\section*{Iodide adsorption from KI + KF mixtures at constant ionic strength}

\subsection*{What I want, and what I assume}

I have a mercury electrode in water containing KI at concentration $xc$ and KF at concentration $(1-x)c$, with $0<x<1$ and $c$ fixed. I want the amount of iodide held in the inner layer, from surface tension and potential alone. My premises are these.

\begin{enumerate}
\item The interface is flat, in equilibrium and ideally polarized: no charge crosses it. Temperature $T$ and pressure are constant.
\item The solutes are the ions K$^+$, I$^-$ and F$^-$. The mean activity coefficients of KI and of KF do not change with $x$ at fixed $c$. The two coefficients may differ from each other.
\item Both anions have the same plane of closest approach, and beyond it the same potential of mean force. Fluoride does not pass this plane; iodide may, and it is then called specifically adsorbed.
\item The differential capacitance is positive, so that at each $x$ I can use the charge density $\sigma$ in place of the potential $E$ as a variable.
\end{enumerate}

Conventions: $\sigma$ is the charge per area on the metal, $\gamma$ the surface tension, $\Gamma_i$ the surface excess in moles per area. Italic $F$ is the Faraday constant; the roman subscripts $\mathrm{K}$, $\mathrm{I}$, $\mathrm{F}$ and $\mathrm{w}$ mean K$^+$, I$^-$, F$^-$ and water. $E$ is the potential of the mercury against an electrode reversible to K$^+$ in the same solution.

\subsection*{Step 1: the electrocapillary equation}

I describe the mercury by neutral atoms plus excess electrons. The chemical potential of pure mercury is constant at fixed $T$ and pressure, so its term vanishes from the Gibbs adsorption equation:
\begin{equation}
-d\gamma=\Gamma_{e}\,d\tilde\mu_{e}+\Gamma_{\mathrm K}\,d\tilde\mu_{\mathrm K}+\Gamma_{\mathrm I}\,d\tilde\mu_{\mathrm I}+\Gamma_{\mathrm F}\,d\tilde\mu_{\mathrm F}+\Gamma_{\mathrm w}\,d\mu_{\mathrm w}.
\label{gibbs}
\end{equation}
The tilde marks electrochemical potentials. The charge on the metal and the neutrality of the whole interface give
\begin{equation}
\sigma=-F\Gamma_e,\qquad \frac{\sigma}{F}+\Gamma_{\mathrm K}=\Gamma_{\mathrm I}+\Gamma_{\mathrm F}.
\label{neutral}
\end{equation}

Next I remove $\tilde\mu_e$. At the reference electrode K$^+$ and an electron are in equilibrium with potassium of fixed chemical potential, so $d\tilde\mu_e^{\mathrm{ref}}=-d\tilde\mu_{\mathrm K}$. The measured potential obeys $FE=\tilde\mu_e^{\mathrm{ref}}-\tilde\mu_e$. Therefore
\begin{equation}
d\tilde\mu_e=-F\,dE-d\tilde\mu_{\mathrm K}.
\label{electron}
\end{equation}
The electron term in \eqref{gibbs} becomes $\sigma\,dE+(\sigma/F)\,d\tilde\mu_{\mathrm K}$. I collect the terms in $d\tilde\mu_{\mathrm K}$ and use \eqref{neutral}. Each anion then pairs with a cation, and the electrical parts cancel within each pair:
\begin{equation}
-d\gamma=\sigma\,dE+\Gamma_{\mathrm I}\,d\mu_{\mathrm{KI}}+\Gamma_{\mathrm F}\,d\mu_{\mathrm{KF}}+\Gamma_{\mathrm w}\,d\mu_{\mathrm w}.
\label{ecap}
\end{equation}
Here $\mu_{\mathrm{KI}}=\tilde\mu_{\mathrm K}+\tilde\mu_{\mathrm I}$ and $\mu_{\mathrm{KF}}=\tilde\mu_{\mathrm K}+\tilde\mu_{\mathrm F}$ are the chemical potentials of the neutral salts.

\subsection*{Step 2: hold the total concentration fixed}

The K$^+$ concentration is $c$ in every mixture. With constant activity coefficients, $\mu_{\mathrm{KI}}$ varies as $RT\ln(c\cdot xc)$ and $\mu_{\mathrm{KF}}$ as $RT\ln[c\cdot(1-x)c]$. Hence
\begin{equation}
d\mu_{\mathrm{KI}}=RT\,d\ln x,\qquad
d\mu_{\mathrm{KF}}=RT\,d\ln(1-x)=-RT\,\frac{x}{1-x}\,d\ln x .
\label{dmu}
\end{equation}
The last form follows from $d\ln(1-x)=-dx/(1-x)$ and $dx=x\,d\ln x$.

For the water I use the Gibbs--Duhem equation of the bulk solution, with $c_{\mathrm w}$ the water concentration:
\begin{equation}
c_{\mathrm w}\,d\mu_{\mathrm w}=-xc\,d\mu_{\mathrm{KI}}-(1-x)c\,d\mu_{\mathrm{KF}}=-cRT\,(x-x)\,d\ln x=0 .
\label{gd}
\end{equation}
So the water term drops out, and \eqref{ecap} becomes
\begin{equation}
-d\gamma=\sigma\,dE+RT\left[\Gamma_{\mathrm I}-\frac{x}{1-x}\,\Gamma_{\mathrm F}\right]d\ln x .
\label{mixed}
\end{equation}

I still have to say where the dividing surface lies. If I shift it by a distance $\delta$, then $\Gamma_{\mathrm I}$ changes by $\pm xc\delta$ and $\Gamma_{\mathrm F}$ by $\pm(1-x)c\delta$, with the same sign. The bracket changes by $\pm[xc\delta-xc\delta]=0$. I may therefore put the dividing surface wherever it is convenient, and I choose the plane of closest approach, $z=0$, with the solution at $z>0$.

\subsection*{Step 3: the diffuse parts cancel}

Let $w(z)$ be the common molar potential of mean force of the two anions beyond the plane, with $w\to0$ in the bulk. The Boltzmann distribution gives concentrations $xc\,e^{-w/RT}$ for iodide and $(1-x)c\,e^{-w/RT}$ for fluoride. I define the length
\begin{equation}
D=\int_0^\infty\left[e^{-w(z)/RT}-1\right]dz ,
\end{equation}
which may depend on $\sigma$ and on $x$. Fluoride has no part at $z<0$, while iodide has the adsorbed amount $\Gamma_{\mathrm I}^{\mathrm{in}}$ there. Thus
\begin{equation}
\Gamma_{\mathrm F}=(1-x)c\,D,\qquad
\Gamma_{\mathrm I}=\Gamma_{\mathrm I}^{\mathrm{in}}+xc\,D .
\label{parts}
\end{equation}
The diffuse excesses stand in the ratio $x:(1-x)$. In the bracket of \eqref{mixed} they give
\begin{equation}
\Gamma_{\mathrm I}-\frac{x}{1-x}\Gamma_{\mathrm F}
=\Gamma_{\mathrm I}^{\mathrm{in}}+xc\,D-\frac{x}{1-x}(1-x)c\,D=\Gamma_{\mathrm I}^{\mathrm{in}} .
\label{cancel}
\end{equation}
I did not need the value of $D$, so no theory of the diffuse-layer potential enters.

\subsection*{Step 4: pass to constant charge}

I define $\xi=\gamma+\sigma E$. Then $d\xi=d\gamma+\sigma\,dE+E\,d\sigma$, and with \eqref{mixed} and \eqref{cancel}
\begin{equation}
d\xi=E\,d\sigma-RT\,\Gamma_{\mathrm I}^{\mathrm{in}}\,d\ln x .
\label{dxi}
\end{equation}
At constant $\sigma$ the first term vanishes:
\begin{equation}
\boxed{\;\Gamma_{\mathrm I}^{\mathrm{in}}=-\frac{1}{RT}\left(\frac{\partial\xi}{\partial\ln x}\right)_{\sigma}\;}
\label{result}
\end{equation}
Equation \eqref{mixed} at constant $E$ gives the same amount as $-(1/RT)(\partial\gamma/\partial\ln x)_E$, taken at the same state of the interface.

The reference electrode need not be the potassium one. Suppose another has a potential that differs from it by a constant $E_0$, independent of $x$. Then $\xi$ changes by $\sigma E_0$, whose derivative with respect to $\ln x$ at fixed $\sigma$ is zero.

\subsection*{Step 5: a model in which I know the answer}

To guard against a lost sign, I apply \eqref{result} to a model with a known isotherm. The adsorbed iodide is an ideal layer at the potential $\phi_2$ of the plane $z=0$, measured from the bulk solution. The diffuse layer obeys Gouy--Chapman theory and faces the net charge $q=\sigma-F\Gamma$, where $\Gamma$ is the adsorbed amount. With permittivity $\varepsilon$, the Grahame equation reads
\begin{equation}
\phi_2(q)=\frac{2RT}{F}\,\mathrm{arsinh}\frac{q}{A},\qquad A=\sqrt{8\varepsilon RTc}.
\end{equation}
Since the total anion concentration is $c$ in every mixture, this relation does not contain $x$. At fixed $\sigma$ the model has
\begin{equation}
\xi=\min_{\Gamma}\left\{\xi_0(\sigma)+RT\,\Gamma\left[\ln\frac{\Gamma}{\Gamma_0x}-1\right]+\int_0^{\sigma-F\Gamma}\phi_2(q)\,dq\right\},
\label{model}
\end{equation}
where $\xi_0(\sigma)$ and the constant $\Gamma_0$ do not depend on $x$. Setting the derivative with respect to $\Gamma$ to zero gives
\begin{equation}
\Gamma=\Gamma_0\,x\,e^{F\phi_2/RT},
\end{equation}
the Boltzmann law for a univalent anion. The second derivative, $RT/\Gamma+F^2\,d\phi_2/dq$, is positive, so this is the minimum.

When I now vary $x$ at fixed $\sigma$, the change of $\Gamma$ contributes nothing to first order, because the braces are stationary in $\Gamma$. The explicit $x$ in the logarithm gives $\partial\xi/\partial\ln x=-RT\,\Gamma$. Equation \eqref{result} thus returns the amount that the model put into the inner layer.

\subsection*{Numerical illustration}

I take $T=298.15$ K and $c=100$ mol m$^{-3}$. The readings below are made up for a model of the KI + KF interface on mercury. They all belong to $\sigma=0.05$ C m$^{-2}$, and $E$ is against a reference whose potential does not depend on $x$ and differs from that of the potassium electrode by a constant.

\begin{center}
\begin{tabular}{cccc}
$x$ & $\gamma$ / N m$^{-1}$ & $E$ / V & $\xi$ / N m$^{-1}$\\ \hline
0.05 & 0.4150 & −0.400 & 0.39500\\
0.1 & 0.4136 & −0.421 & 0.39255\\
0.2 & 0.4120 & −0.443 & 0.38985
\end{tabular}
\end{center}

The compositions are equally spaced in $\ln x$, with step $\ell=\ln(x_2/x_1)$. I pass a parabola $\xi=a+bu+ku^2$ through the three points, with $u=\ln(x/x_2)$. Subtracting its values at $u=\pm\ell$ gives $\xi_3-\xi_1=2b\ell$, and $b$ is the slope at the middle point. So at $x=x_2$
\begin{equation}
\Gamma_{\mathrm I}^{\mathrm{in}}=-\frac{\xi_3-\xi_1}{RT\ln(x_3/x_1)} .
\label{estimate}
\end{equation}

The readings give $\Gamma_{\mathrm I}^{\mathrm{in}}$ = 1.50 × 10⁻⁶ mol m$^{-2}$, or 0.902 adsorbed ions per nm$^2$. Had I put $\gamma$ in place of $\xi$ at constant charge, I would have found 0.526 per nm$^2$, because that slope also contains the term $-\sigma(\partial E/\partial\ln x)_\sigma$.

The curve of $\xi$ falls more steeply than that of $\gamma$ over the whole range of $x$. Both are parabolas in $\ln x$ through the three readings, drawn as changes from the values at $x_2$, with $\sigma=0.05$ C m$^{-2}$, $c=100$ mol m$^{-3}$ and $T=298.15$ K held fixed. On the logarithmic axis the slope of the $\xi$ curve at $x_2$, taken with respect to $\ln x$, is $-RT\,\Gamma_{\mathrm I}^{\mathrm{in}}$.

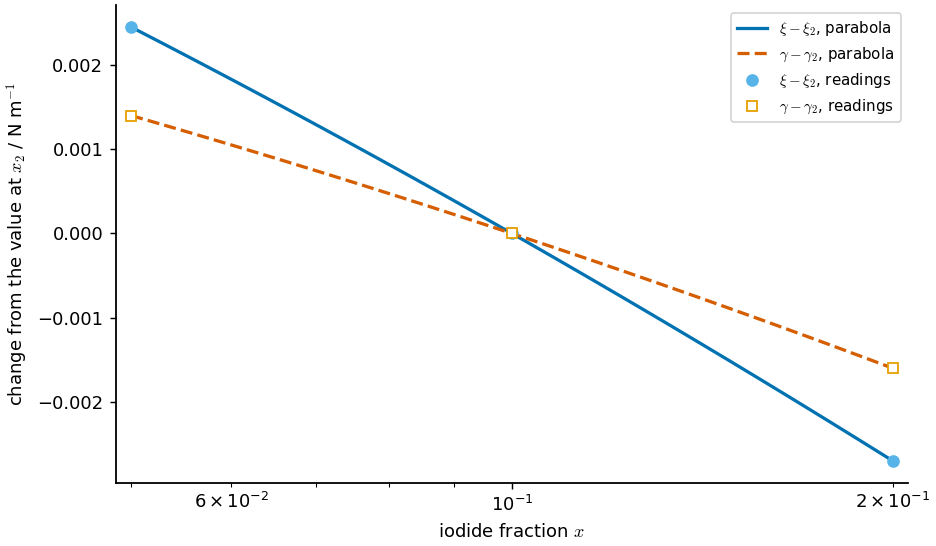

The adsorbed iodide carries the charge $-F\Gamma_{\mathrm I}^{\mathrm{in}}$ = −0.145 C m$^{-2}$. Its magnitude exceeds the positive charge on the metal. By neutrality the diffuse layer carries $F\Gamma_{\mathrm I}^{\mathrm{in}}-\sigma$ = 0.0946 C m$^{-2}$: in this model it is positively charged although the metal is positive too.